Shape bounds on the permittivity rise from dilute water: margin comments

On the premises. Water of relative permittivity e_w replaces a volume fraction w of a uniform host of relative permittivity k, whose pores are already averaged into k. Both media are linear and isotropic, the field is static, and d = e_w − k > 0. The inclusions are randomly placed and randomly oriented ellipsoids. "dk/dw" means the slope S of the mixture's permittivity k_eff at w = 0, taken at fixed shape.

On the three modes. An isolated ellipsoid in a uniform field has a uniform interior field, so three amplitudes suffice, one per principal axis. Each axis has a depolarization factor L > 0, and L₁ + L₂ + L₃ = 1. A field E₀ along an axis produces the excess polarization P = ε₀dE, with interior field E = E₀ − LP/(ε₀k). Hence

E/E₀ = f(L) = k/(k + Ld).

On the averaging. The mean displacement is ε₀(k⟨E⟩ + wd⟨E⟩_water), which defines ε₀k_eff⟨E⟩. To first order in w, each inclusion sits in the mean field ⟨E⟩. Each squared direction cosine averages to 1/3, so

S = (d/3)[f(L₁) + f(L₂) + f(L₃)].

On the smallest model. A spheroid leaves one parameter: L₃ = n and L₁ = L₂ = (1 − n)/2. With p the ratio of axial length to diameter,

n = ∫₀¹ u² du/[p² + (1 − p²)u²].

Needles (p → ∞) have n → 0, spheres n = 1/3, and thin discs (p → 0) n → 1. Adding the three modes gives

S(n) = kd[6k + (1 + 3n)d]/(3Q), with Q = (k + nd)[2k + (1 − n)d].

The sphere and disc values are

S₋ = 3k(e_w − k)/(e_w + 2k),
S₊ = (e_w − k)(2e_w + k)/(3e_w).

Subtraction gives

S(n) − S₋ = kd³(1 − 3n)²/[3Q(e_w + 2k)],
S₊ − S(n) = d³(1 − n)[(1 + 3n)k + 2nd]/(3Qe_w).

Neither difference is negative for 0 ≤ n ≤ 1. A sphere screens all three modes, whereas a thin disc leaves its two in-plane modes unscreened, with f = 1.

On the general statement. Since f is convex, it lies above its tangent at L = 1/3 and below its chord from L = 0 to L = 1:

f(1/3) + f′(1/3)(L − 1/3) ≤ f(L) ≤ 1 − Ld/e_w.

Sum over the axes, use L₁ + L₂ + L₃ = 1 and multiply by d/3. For any ellipsoid,

S₋ ≤ dk/dw ≤ S₊.

Lower equality requires three equal factors, a sphere. Upper equality requires the factors (0, 0, 1), reached as the thin-disc limit taken after w → 0. The spheroid model, being continuous in n, therefore covers the whole general range.

On the numbers. Take a model SiCOH host with k = 2.5, w = 0.01 and an assumed e_w = 80 for liquid water. The first-order rise is Δk = wS.

Sphere: S = 6.84, Δk = 0.068
Needle: S = 29.0, Δk = 0.29
Spheroid with p = 0.1 (n = 0.861): S = 17.3, Δk = 0.17
Thin disc: S = 52.5, Δk = 0.52

In this model the same water content raises the permittivity by 2.7% to 21%, a factor of 7.7 set by shape.

The aspect ratio p is varied in the plot, which shows the spheroid slope S between its two bounds at fixed k = 2.5 and e_w = 80. The curve touches the lower bound S₋ = 6.84 at the sphere, p = 1, and rises on both sides. Elongated inclusions level off at the needle value 29.0, and only flattened ones approach the upper bound S₊ = 52.5.

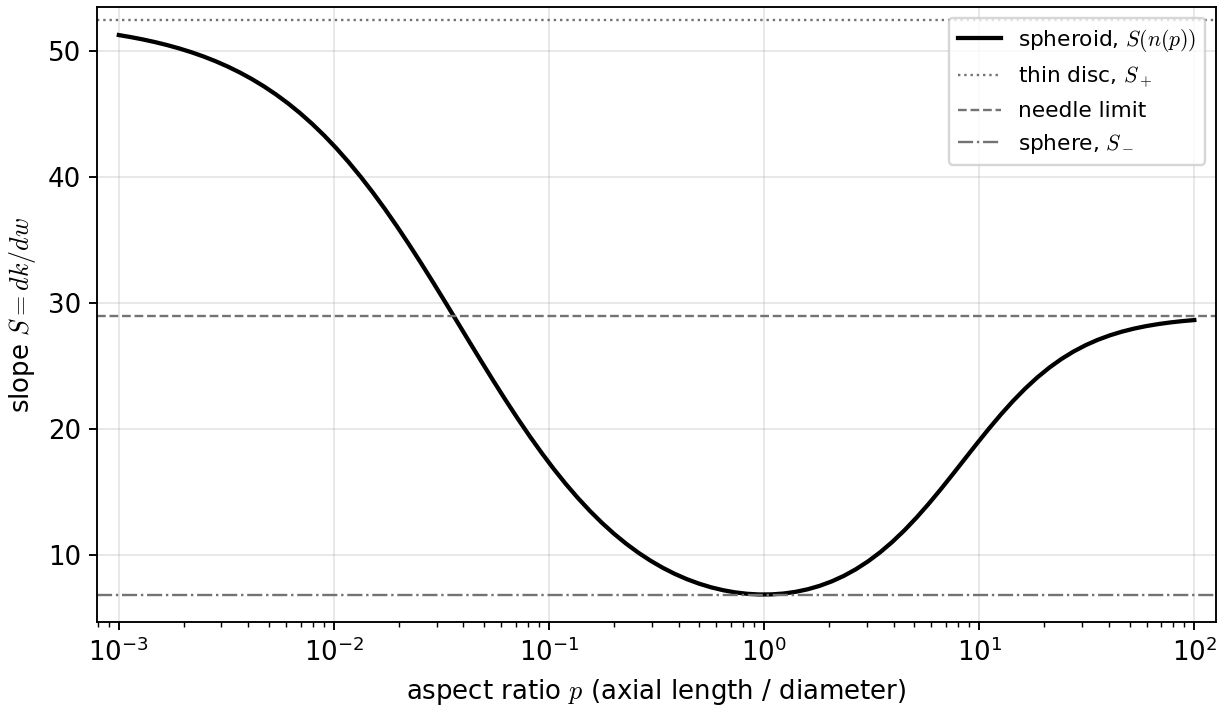

